Dear colleague,

The entropy of a dilute monatomic gas, including its additive constant, follows from the energy levels of one atom in a box and the rule for counting the states of identical particles. I derive it here as the dilute limit of the Bose and Fermi gases, so that you also get the first correction, and then evaluate it for zinc vapour.

## Premises and conventions

I write $k$ for Boltzmann's constant, $h$ for Planck's constant, $T$ for the temperature and $\beta=1/kT$. The premises are these.

1. The gas consists of $N$ identical atoms of mass $m$ that do not interact. They move nonrelativistically in a cube of side $L$ and volume $V=L^3$, with impenetrable walls and no external field.
2. Each atom has a single internal level, made up of $g$ states of equal energy. An atom at rest in this level defines the zero of energy.
3. The atoms are bosons, labelled $\eta=+1$, or fermions, labelled $\eta=-1$. A state of the gas is specified by the number $\nu_i$ of atoms in each one-atom state $i$. For bosons $\nu_i$ is any non-negative integer, and for fermions it is 0 or 1.
4. The gas is in canonical equilibrium. A state $r$ of energy $E_r$ has the probability $P_r=e^{-\beta E_r}/Z$, where $Z=\sum_r e^{-\beta E_r}$, and the entropy is the Gibbs entropy $S=-k\sum_r P_r\ln P_r$.
5. Quantities per atom are taken in the thermodynamic limit, in which $N$ and $V$ tend to infinity at fixed $T$ and fixed density $n=N/V$. The sign $\simeq$ joins two expressions whose ratio tends to 1 in this limit.
6. The gas is dilute in the sense that $y\ll1$, where the thermal wavelength $\lambda$ and the degeneracy parameter $y$ are defined by

$$\lambda=\frac{h}{\sqrt{2\pi mkT}},\qquad y=\frac{n\lambda^3}{g}. \tag{1}$$

## Step 1. What has to be calculated

Premise 4 gives $\ln P_r=-\beta E_r-\ln Z$. I insert this in the Gibbs entropy and use $\sum_r P_r=1$. With the mean energy $U=\sum_r P_rE_r$, the result is

$$\frac{S}{k}=\ln Z+\beta U. \tag{2}$$

The Helmholtz free energy is therefore $F=U-TS=-kT\ln Z$. Equation (2) reduces the problem to finding $\ln Z$ and $U$, and I build both from sums over the states of one atom.

## Step 2. One atom in the box

The solutions of the Schrödinger equation that vanish on the walls are products of three sine waves, each with a whole number of half wavelengths along the side $L$. Their energies are

$$\varepsilon=\frac{h^2}{8mL^2}\left(l_x^2+l_y^2+l_z^2\right),\qquad l_x,\ l_y,\ l_z\ \text{positive integers}.$$

The label $i$ stands for these three integers together with one of the $g$ internal states. I abbreviate the Boltzmann factor as $x_i=e^{-\beta\varepsilon_i}$; since every $\varepsilon_i$ is positive, $0<x_i<1$. The energy is a sum over three directions and is independent of the internal state, so the one-atom partition function factorises:

$$z=\sum_i x_i=g\,q^3,\qquad q=\sum_{l=1}^{\infty}e^{-al^2},\qquad a=\frac{\beta h^2}{8mL^2}=\frac{\pi\lambda^2}{4L^2}.$$

The summand of $q$ decreases with $l$. The sum therefore lies below the integral of $e^{-al^2}$ from 0 to infinity and above the integral from 1 to infinity. The first integral is $\sqrt{\pi}/(2\sqrt a)=L/\lambda$. The second falls short of the first by less than 1, because the integrand is below 1 on the omitted unit interval. Hence

$$\frac{L}{\lambda}-1<q<\frac{L}{\lambda}.$$

In the thermodynamic limit $L/\lambda$ tends to infinity, so $q\simeq L/\lambda$ and

$$z\simeq\frac{gV}{\lambda^3}. \tag{3}$$

For the energy I need the same sum weighted with $\varepsilon_i$. Put $u=l\sqrt a$. The spacing $\sqrt a$ of the values of $u$ tends to zero, so the sums for one direction are Riemann sums, and

$$\frac{\sum_l al^2e^{-al^2}}{\sum_l e^{-al^2}}\simeq\frac{\int_0^\infty u^2e^{-u^2}\,du}{\int_0^\infty e^{-u^2}\,du}=\frac{\sqrt\pi/4}{\sqrt\pi/2}=\frac12 .$$

Each direction thus contributes $kT/2$ to the mean energy of the atom, and the three together give

$$\sum_i\varepsilon_ix_i\simeq\frac32\,kT\,z. \tag{4}$$

Replacing $x_i$ by $x_i^2$ amounts to halving the temperature, which multiplies $\lambda$ by $\sqrt2$. Equations (3) and (4), applied at $T/2$, then give two further sums:

$$\sum_i x_i^2\simeq\frac{z}{2^{3/2}},\qquad \sum_i\varepsilon_ix_i^2\simeq\frac34\,kT\,\frac{z}{2^{3/2}}. \tag{5}$$

## Step 3. Counting the states of identical atoms

Let $Z_M$ be the partition function of $M$ atoms in the same box at the same temperature, so that $Z_0=1$ and $Z=Z_N$. Without interactions the energy of a state is $\sum_i\nu_i\varepsilon_i$, and premise 3 gives

$$Z_M=\sum_{\{\nu\}}\prod_i x_i^{\nu_i},$$

where the sum runs over the allowed sets of occupation numbers with $\sum_i\nu_i=M$. Compare this with the multinomial theorem, in which all sets of non-negative integers with that total appear:

$$\frac{z^M}{M!}=\sum_{\{\nu\}}\prod_i\frac{x_i^{\nu_i}}{\nu_i!}.$$

The two sums agree term by term for the sets in which no $\nu_i$ exceeds 1. A set with a multiply occupied state has too little weight in $z^M/M!$ if the atoms are bosons, and should be absent if they are fermions. To find the effect of these sets, I add the atoms one at a time.

Write $\langle\nu_i\rangle_M$ for the mean occupation of state $i$ in the gas of $M$ atoms. The product $Z_{M+1}\langle\nu_i\rangle_{M+1}$ is a sum over the states of $M+1$ atoms, each counted with its Boltzmann factor times its occupation of $i$. The states that contribute have $i$ occupied. Removing one atom from $i$ puts them in one-to-one correspondence with those states of $M$ atoms that can accept an atom in $i$, and putting the atom back multiplies the Boltzmann factor by $x_i$.

For bosons every state of $M$ atoms can accept the atom, and the new occupation is $1+\nu_i$. For fermions the new occupation is 1 if $\nu_i=0$, and there is no contribution if $\nu_i=1$; the factor $1-\nu_i$ covers both cases. For either statistics, therefore,

$$Z_{M+1}\langle\nu_i\rangle_{M+1}=x_i\,Z_M\left(1+\eta\langle\nu_i\rangle_M\right). \tag{6}$$

I now sum over $i$. The occupations on the left add up to $M+1$, so

$$Z_{M+1}=Z_M\,\frac{z}{M+1}\,(1+\eta\theta_M),\qquad \theta_M=\frac1z\sum_i x_i\langle\nu_i\rangle_M. \tag{7}$$

Applying (7) repeatedly, from $M=0$ to $M=N-1$, yields

$$Z=\frac{z^N}{N!}\prod_{M=0}^{N-1}(1+\eta\theta_M). \tag{8}$$

The factor $1/N!$ has thus come out of premise 3, and the whole difference between bosons and fermions sits in the product. Dividing (6) by (7) gives a companion relation for the occupations:

$$\langle\nu_i\rangle_{M+1}=\frac{(M+1)\,x_i}{z}\;\frac{1+\eta\langle\nu_i\rangle_M}{1+\eta\theta_M}. \tag{9}$$

Equations (6) to (9) hold at any density, since premise 6 has not yet been used.

## Step 4. The partition function of the dilute gas

Define $w=N/z$. By (1) and (3), $w\simeq y$, so premise 6 allows me to take $w<1/2$. Because $x_i<1$ and the occupations add up to $M$, the definition of $\theta_M$ implies

$$0\le\theta_M\le\frac Mz\le w\qquad (M\le N).$$

The occupations have a similar bound:

$$\langle\nu_i\rangle_M\le\frac{w}{1-w}\qquad (M\le N).$$

For fermions this follows at once from (9): the first factor is at most $w$, the numerator of the second is at most 1, and its denominator is at least $1-w$. For bosons the denominator is at least 1, so $\langle\nu_i\rangle_{M+1}\le w(1+\langle\nu_i\rangle_M)$. The bound holds for the empty box, and it passes from $M$ to $M+1$ because $w[1+w/(1-w)]=w/(1-w)$. Premise 6 therefore means that every one-atom state, the lowest included, has a small mean occupation.

Let $O(w)$ denote a term whose magnitude is at most $w$ times a constant independent of $i$, $M$, $N$ and $V$, and likewise for $O(w^2)$. The two bounds show that the second factor in (9) is $1+O(w)$. Consequently

$$\langle\nu_i\rangle_M=\frac{Mx_i}{z}\,[1+O(w)], \tag{10}$$

whose leading term is the Boltzmann distribution. I insert (10) in the definition of $\theta_M$ and use the first sum in (5):

$$\theta_M=\frac{M}{z^2}\sum_i x_i^2\,[1+O(w)]\simeq\frac{M}{2^{3/2}z}\,[1+O(w)]. \tag{11}$$

The logarithm of the product in (8) is a sum of $N$ terms $\ln(1+\eta\theta_M)=\eta\theta_M+O(w^2)$. The values of $M$ add up to $N(N-1)/2$, so in the thermodynamic limit

$$\frac1N\sum_{M=0}^{N-1}\ln(1+\eta\theta_M)=\frac{\eta\,y}{2^{5/2}}+O(y^2).$$

For the prefactor in (8) I use Stirling's formula, $\ln N!=N\ln N-N+O(\ln N)$. Its remainder, divided by $N$, vanishes in the limit. The prefactor therefore contributes $\ln(z/N)+1$ per atom, which tends to $\ln(1/y)+1$. Adding the two parts gives

$$\frac{\ln Z}{N}=\ln\frac1y+1+\frac{\eta\,y}{2^{5/2}}+O(y^2). \tag{12}$$

This fixes the meaning of the classical partition function

$$Z_{\rm cl}=\frac{1}{N!}\left(\frac{gV}{\lambda^3}\right)^N.$$

Its logarithm per atom supplies the first two terms of (12), and so differs from that of $Z$ by a term of order $y$. The logarithm per atom is what enters the entropy per atom in (2). The condition for using $Z_{\rm cl}$ is accordingly that $y$ be small, with no requirement that $Ny$ be small.

## Step 5. Energy and pressure

The mean energy is $U=\sum_i\varepsilon_i\langle\nu_i\rangle_N$. To obtain it to first order in $y$, I set $M=N-1$ in (9), expand the second factor, and use (10) for the occupation that appears in it:

$$\langle\nu_i\rangle_N=\frac{Nx_i}{z}\left[1+\eta\,\frac{(N-1)x_i}{z}-\eta\,\theta_{N-1}+O(w^2)\right].$$

Now I multiply by $\varepsilon_i/N$, sum over $i$ and take the thermodynamic limit. The first term in the bracket is summed by (4), the second by (5), and the third by (4) and (11). In that order they give

$$\frac{\beta U}{N}=\frac32+\frac34\,\frac{\eta\,y}{2^{3/2}}-\frac32\,\frac{\eta\,y}{2^{3/2}}+O(y^2),$$

or, with the two middle terms combined,

$$\frac{\beta U}{N}=\frac32\left[1-\frac{\eta\,y}{2^{5/2}}+O(y^2)\right]. \tag{13}$$

The pressure is $p=-(\partial F/\partial V)_{T,N}$. With $F=-kT\ln Z$ this equals $-\sum_rP_r\,\partial E_r/\partial V$. Every level of the box is proportional to $L^{-2}=V^{-2/3}$, so $\partial E_r/\partial V=-\frac{2}{3}\,\frac{E_r}{V}$, and

$$p=\frac{2}{3}\,\frac{U}{V}=nkT\left[1-\frac{\eta\,y}{2^{5/2}}+O(y^2)\right]. \tag{14}$$

At leading order, (13) and (14) are the ideal-gas laws $U=\frac32NkT$ and $pV=NkT$.

## Step 6. The Sackur–Tetrode equation

I substitute (12) and (13) in (2). The constant terms add up to $1+\frac32=\frac52$. The terms linear in $y$ add up to $(1-\frac32)\,\eta y/2^{5/2}$. Hence

$$\frac{S}{Nk}=\ln\frac1y+\frac52-\frac{\eta\,y}{2^{7/2}}+O(y^2). \tag{15}$$

Dropping the terms that vanish with $y$ leaves the Sackur–Tetrode equation,

$$\boxed{\,S=Nk\left[\ln\frac{gV}{N\lambda^3}+\frac52\right]=Nk\left\{\ln\left[\frac{gV}{N}\left(\frac{2\pi mkT}{h^2}\right)^{3/2}\right]+\frac52\right\}.} \tag{16}$$

Its range of validity is that of premises 1 to 6: non-interacting, nonrelativistic atoms with one internal level, in equilibrium, in the thermodynamic limit and with $n\lambda^3/g\ll1$. Since $g\ge1$, the condition $n\lambda^3\ll1$ is sufficient for the last of these. Equation (16) is the same for both statistics. By (15), the first correction lowers the entropy of bosons and raises that of fermions, by $ky/2^{7/2}$ per atom at the same density and temperature.

The Sackur–Tetrode equation (16) is compared in the figure with the first-order result (15) for bosons and for fermions, each plotted as $S/Nk$ against $y$, the only parameter on which it depends. On the logarithmic axis (16) is a straight line, and both corrected curves merge with it as the gas becomes dilute. Even at $y=1$, where premise 6 no longer holds and the curves are only an extrapolation, the first-order term is just 0.088, against $5/2$ from (16).

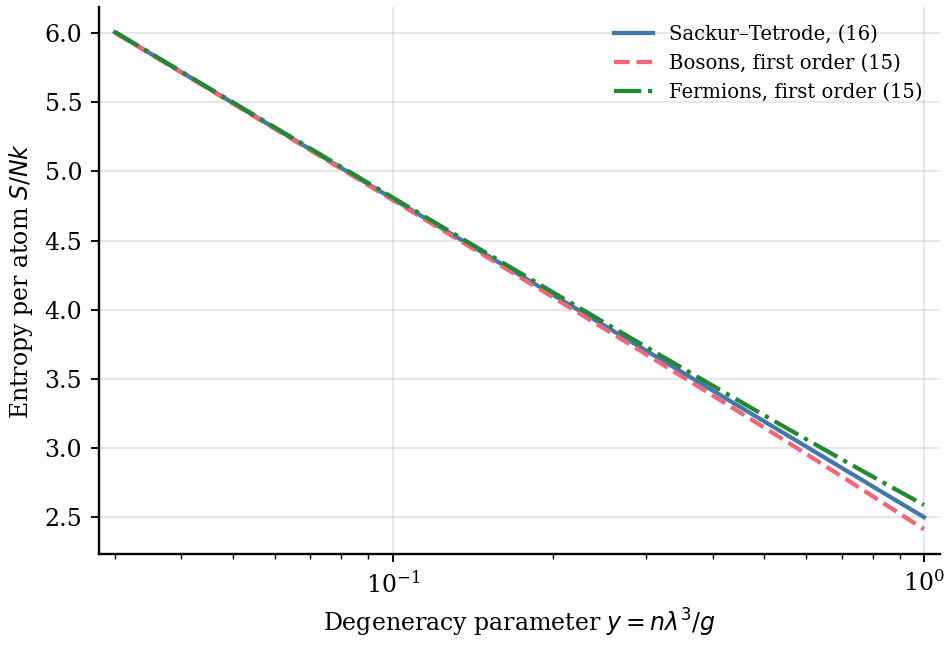

You can check (16) by a second route. The leading terms of (12) give

$$F=-NkT\left[\ln\frac{gV}{N\lambda^3}+1\right]. \tag{17}$$

In $S=-(\partial F/\partial T)_{V,N}$, differentiating the prefactor gives $Nk$ times the bracket. Differentiating the bracket adds $\frac32Nk$, because $\lambda^{-3}$ is proportional to $T^{3/2}$. The sum is again (16).

## Consequences

**Extensivity.** The logarithm in (16) contains $V$ and $N$ through their ratio. Multiplying both by a factor $b$ at fixed temperature therefore gives

$$S(T,bV,bN)=b\,S(T,V,N).$$

If you remove a partition between two samples of the same gas, each with $N$ atoms in a volume $V$ at temperature $T$, the total entropy is unchanged. Without the factor $1/N!$ in (8), the entropy would be $Nk[\ln(gV/\lambda^3)+\frac32]$, and the same operation would raise it by $2Nk\ln2$. The counting of Step 3 is thus what makes the entropy extensive.

**Adiabats.** In a reversible adiabatic change of a fixed amount of gas, $S$ and $N$ are constant. By (16), $V/\lambda^3$ is then constant, and so

$$VT^{3/2}=\text{constant}. \tag{18}$$

Eliminating $T$ with $pV=NkT$ turns this into $pV^{5/3}=\text{constant}$. The parameter $y=N\lambda^3/(gV)$ is itself constant along the path, so a gas that satisfies premise 6 at one point of an adiabat satisfies it along the whole adiabat.

**Entropy at a given pressure.** To express the result through the quantities you control, I replace $V/N$ by $kT/p$. With the Avogadro constant $N_A$ and the gas constant $R=N_Ak$, the molar entropy is

$$S_{\rm m}=R\left[\ln\frac{gkT}{p\lambda^3}+\frac52\right]. \tag{19}$$

The argument of the logarithm varies as $T^{3/2}$ at fixed volume in (16), and as $T^{5/2}$ at fixed pressure in (19). Taking $T\,\partial S_{\rm m}/\partial T$ in each case gives the molar heat capacities $C_V=\frac32R$ and $C_p=\frac52R$. The mass, the degeneracy and Planck's constant drop out of both, since they enter the entropy through an additive constant.

**Vapour pressure.** That constant does enter the chemical potential. Differentiating (17) with respect to $N$ at fixed $T$ and $V$ gives

$$\mu=kT\ln\frac{n\lambda^3}{g}=kT\ln\frac{p\lambda^3}{gkT}.$$

Suppose the gas coexists with a condensed phase whose chemical potential per atom, counted from the energy zero of premise 2, is $\mu_{\rm c}$. Equality of the two chemical potentials requires

$$p=\frac{gkT}{\lambda^3}\,e^{\mu_{\rm c}/kT}.$$

A vapour pressure, together with $\mu_{\rm c}$, thus gives you the factor $g/\lambda^3$ that sets the absolute entropy.

## Zinc vapour

Take zinc vapour at $T$ = 1200 K and $p$ = 100 kPa, with a given atomic mass $m$ = 65.38 amu. I model it by premises 1 to 6, with all atoms identical and of this mass, and with the ${}^1S$ ground term as the single internal level. That term has zero orbital and zero spin angular momentum, so its total electronic angular momentum is $J=0$.

For the nuclear spin I take the assumed model value $I$ = 0. The degeneracy $g=(2J+1)(2I+1)$ is then 1, and the atoms, having zero total angular momentum, are bosons. The following values belong to this model, which contains no entropy of isotope mixing or nuclear spin.

| Quantity | Formula | Value |
|---|---|---|
| Number density | $n=p/kT$ | 6.04 × 10²⁴ m⁻³ |
| Thermal wavelength | $\lambda$, from (1) | 6.23 pm |
| Degeneracy parameter | $y=n\lambda^3/g$ | 1.46 × 10⁻⁹ |
| Logarithmic term | $\ln(1/y)$ | 20.34 |
| Entropy per atom in units of $k$ | $\ln(1/y)+5/2$ | 22.84 |

The value of $y$ satisfies premise 6. The Bose correction in (15) lowers $S/Nk$ by 1.3 × 10⁻¹⁰, which is too small to affect the figures shown. Equation (19) then gives the molar entropy of the model zinc vapour at 1200 K and 100 kPa:

$S_{\rm m}$ = **189.9 J mol⁻¹ K⁻¹**.

With best regards